# Why the saturation velocity forgets the field

**Student:** You claim that electrons in a strong field drift at

$$v_{\text{sat}}=\sqrt{\frac{\hbar\omega}{m(2N+1)}},$$

with neither the field nor the electron–phonon coupling in the formula. Coupling is what slows the electrons down. How can it drop out?

**Lecturer:** It slows them down and it also cools them. Each role gives one balance equation, and the coupling cancels between the two. Here are the premises.

1. The film is uniform, the field $E$ is constant, and the number of electrons is fixed. The band is isotropic and parabolic with mass $m$, so an electron of momentum $\mathbf p$ has velocity $\mathbf p/m$ and energy $p^2/2m$.
2. The phonons all have energy $\hbar\omega$ and stay at the lattice temperature $T$. Their mean occupation is the Bose–Einstein value $N=1/(e^{\hbar\omega/k_BT}-1)$.
3. Per electron and unit time, averaged over the population, there are $(N+1)K$ emissions and $NK$ absorptions. The factor $K$ contains the coupling strength and depends on the mean electron energy $U$, measured from the band edge.
4. Every event randomises momentum: the average momentum after it is zero. The electrons that undergo events have, on average, the same momentum as the whole population.
5. Momentum and energy leave the electrons through these phonon events alone.

I take the $x$ axis along the electric force, whose magnitude is $F=eE$ with $e>0$. The mean momentum is then $p>0$ and the drift velocity is $v=p/m$, opposite to the field vector.

## The rates

**Student:** Premise 3 bothers me. An electron with energy below $\hbar\omega$ can't emit at all, yet you give emission and absorption the same $K$.

**Lecturer:** That is where "high field" enters. For a harmonic phonon mode with $n$ quanta, the squared matrix elements for emission and absorption are proportional to $n+1$ and $n$. Their thermal averages are $N+1$ and $N$. Fermi's golden rule multiplies each by the density of final states. In a three-dimensional parabolic band, an electron of energy $\varepsilon>\hbar\omega$ finds final densities in the ratio

$$\frac{\text{emission}}{\text{absorption}}=\sqrt{\frac{\varepsilon-\hbar\omega}{\varepsilon+\hbar\omega}}\;\longrightarrow\;1\qquad\text{as }\frac{\varepsilon}{\hbar\omega}\to\infty .$$

With the same squared coupling for both processes and empty final states, a common $K$ belongs to this limit. Premise 3 therefore describes a population whose events come from electrons far above $\hbar\omega$.

## Momentum balance

**Student:** Fine. What does the field do to the mean momentum?

**Lecturer:** In a short time $dt$ the force adds $F\,dt$ to the momentum of each electron. In the same time a fraction $(N+1)K\,dt+NK\,dt$ of the electrons undergoes an event. By premise 4 these electrons carry mean momentum $p$ before the event and zero after it. Hence

$$\frac{dp}{dt}=F-(2N+1)K\,p .$$

**Student:** Absorption gives energy to the electron. Shouldn't it count with a minus sign?

**Lecturer:** Not here. An absorption erases the direction of motion just as an emission does, so both remove momentum and their rates add. In the steady state, with $p=mv$,

$$F=(2N+1)K\,m v. \tag{1}$$

## Energy balance

**Lecturer:** Your minus sign belongs in the energy. The force changes the energy of one electron at the rate $\mathbf F\cdot\mathbf p/m$, whose population average is $Fv$. Each emission removes $\hbar\omega$ and each absorption returns $\hbar\omega$:

$$\frac{dU}{dt}=Fv-\hbar\omega\,[(N+1)K-NK]=Fv-\hbar\omega K .$$

The occupation $N$ cancels because stimulated emission and absorption exchange equal energies at equal rates. Spontaneous emission remains. In the steady state,

$$Fv=\hbar\omega K. \tag{2}$$

## The velocity

**Lecturer:** Insert $F$ from (1) into (2):

$$(2N+1)K\,m v^2=\hbar\omega K .$$

Since $K>0$, it divides out, and the positive root is

$$\boxed{\,v_{\text{sat}}=\sqrt{\frac{\hbar\omega}{m(2N+1)}}\,}$$

With the Bose–Einstein occupation, $2N+1=\coth(\hbar\omega/2k_BT)$, so the same result reads

$$v_{\text{sat}}=\sqrt{\frac{\hbar\omega}{m}\tanh\frac{\hbar\omega}{2k_BT}} .$$

A warmer lattice lowers the velocity because the added absorptions and stimulated emissions remove momentum without a net removal of energy.

## Where did the field go?

**Student:** I don't accept it yet. Equation (1) says $v=F/[(2N+1)Km]$. That is proportional to the field. You can't have that and a constant velocity.

**Lecturer:** You can't if $K$ is a fixed number. With fixed $K$, equations (1) and (2) agree at a single field. Premise 3 lets $K$ change with $U$, and the electrons heat or cool until $K$ has the value that both balances require. Put $v_{\text{sat}}$ into (2):

$$K(U)=\frac{F v_{\text{sat}}}{\hbar\omega}=\frac{eE}{\sqrt{m\hbar\omega(2N+1)}} . \tag{3}$$

The required scattering rate is proportional to the field. In (1) the larger force meets a proportionally larger scattering rate, and the velocity stays put.

**Student:** So the field is hidden in the electron energy. And the coupling?

**Lecturer:** It is hidden there too. Take a model in which $K$ follows the density of states at the mean energy,

$$K(U)=g\sqrt{\frac{U}{\hbar\omega}},$$

where the rate $g$ measures the coupling strength. Equation (3) then gives

$$U=\frac{e^2E^2}{g^2m(2N+1)} . \tag{4}$$

Doubling the field quadruples the mean energy. Doubling $g$ divides it by four. Neither changes $v_{\text{sat}}$.

## Does the population settle there?

**Student:** Suppose $K$ falls as the electrons get hotter. Your two equations could still have a solution.

**Lecturer:** They could, but the population would not stay at it. Let $\delta p$ and $\delta U$ be small deviations from the steady state, let $b=2N+1$, and let $K'=dK/dU$. Linearising the two time-dependent balances gives

$$\frac{d}{dt}\begin{pmatrix}\delta p\\ \delta U\end{pmatrix}=
\begin{pmatrix}-bK&-bK'mv_{\text{sat}}\\ F/m&-\hbar\omega K'\end{pmatrix}
\begin{pmatrix}\delta p\\ \delta U\end{pmatrix}.$$

The determinant of the matrix is $bK\hbar\omega K'+bK'Fv_{\text{sat}}$. By (2), $Fv_{\text{sat}}=\hbar\omega K$, so it equals

$$2b\,\hbar\omega\,K K' .$$

The trace is $-(bK+\hbar\omega K')$. If $K'>0$, the determinant is positive and the trace negative. Both eigenvalues then have negative real parts, and the deviations decay. If $K'<0$, the determinant is negative, so one eigenvalue is positive and a deviation grows.

**Student:** Then the result needs a sixth premise.

**Lecturer:** Yes: $K$ rises with $U$ and reaches the value demanded by (3). The square-root model satisfies this at every $E>0$ within the balance equations. The high-field condition on premise 3 remains separate.

## An elastic scatterer

**Student:** What if impurities also scatter the electrons? They take no energy, so equation (2) survives.

**Lecturer:** It does, but equation (1) changes. If elastic events randomise momentum at the additional rate $\gamma$, under the same averaging premise, then

$$F=[(2N+1)K+\gamma]\,mv .$$

Combining this with (2) gives

$$v^2=\frac{\hbar\omega K}{m[(2N+1)K+\gamma]} .$$

For $\gamma>0$ this lies below $v_{\text{sat}}^2$, and it approaches $v_{\text{sat}}^2$ when $\gamma/K\to0$. That is why premise 5 mentions momentum as well as energy.

## Numbers for a model InN film

**Student:** Let me see it for an InN film at 300 K, with its light electrons.

**Lecturer:** I'll use a model film in the role of InN, thick enough for three-dimensional motion. Its parameters are assumed: an electron mass of 0.07 $m_e$, where $m_e$ is the free-electron mass, a phonon energy of 70 meV, and the square-root law for $K$ with $g=$ 5 × 10¹² s⁻¹. The field is also assumed, at 3 × 10⁴ V/cm. The results belong to this model.

First, the occupation is $N=$ 0.0715, so $2N+1=$ 1.14. The boxed formula gives

$v_{\text{sat}}=$ 3.92 × 10⁵ m/s.

**Student:** And the electron energy that makes this possible?

**Lecturer:** Equation (3) requires $K=$ 1.68 × 10¹³ s⁻¹, and equation (4) gives $U=$ 0.791 eV, which is 11.3 phonon energies. At that energy the ratio of final-state densities for emission and absorption is 0.915; premise 3 replaces it by 1. The energy of the drift itself, $mv_{\text{sat}}^2/2$, is a fraction 0.0387 of $U$. The rest is random motion.

**Student:** How much of the speed comes from the light mass?

**Lecturer:** Keep the phonon energy and temperature, and assume a heavier mass of 0.2 $m_e$. The velocity becomes 2.32 × 10⁵ m/s. The lighter model electron is faster by the factor 1.69, the square root of the mass ratio.

**Student:** And if I change the field or the coupling in the model?

**Lecturer:** Equation (4) changes the mean energy. As long as the premises hold, the drift velocity remains 3.92 × 10⁵ m/s.

The velocity that satisfies the momentum balance (1) falls with the mean energy $U$, whereas the one that satisfies the energy balance (2) rises. Both are plotted for the square-root law at $E=$ 3 × 10⁴ V/cm and at twice that field, with the lighter mass of 0.07 $m_e$, a phonon energy of 70 meV, $T=$ 300 K and $g=$ 5 × 10¹² s⁻¹ held fixed. Doubling the field moves the crossing from 0.791 eV to 3.17 eV, but it stays at the height $v_{\text{sat}}$.

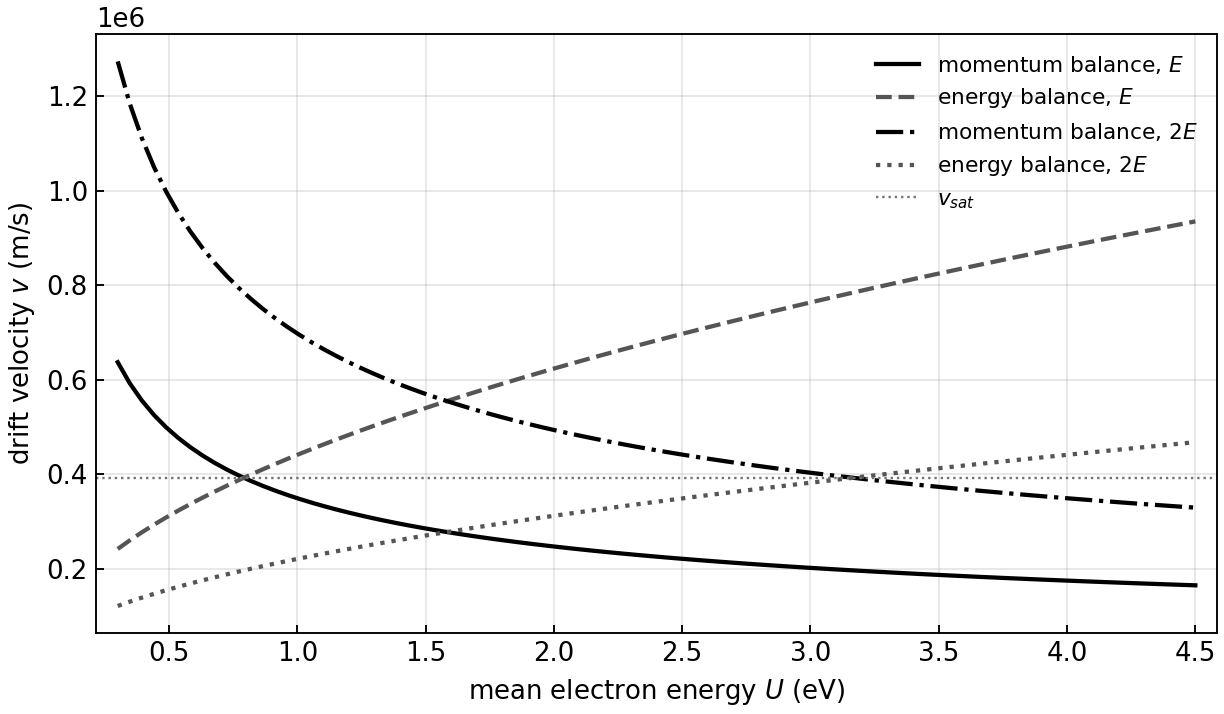

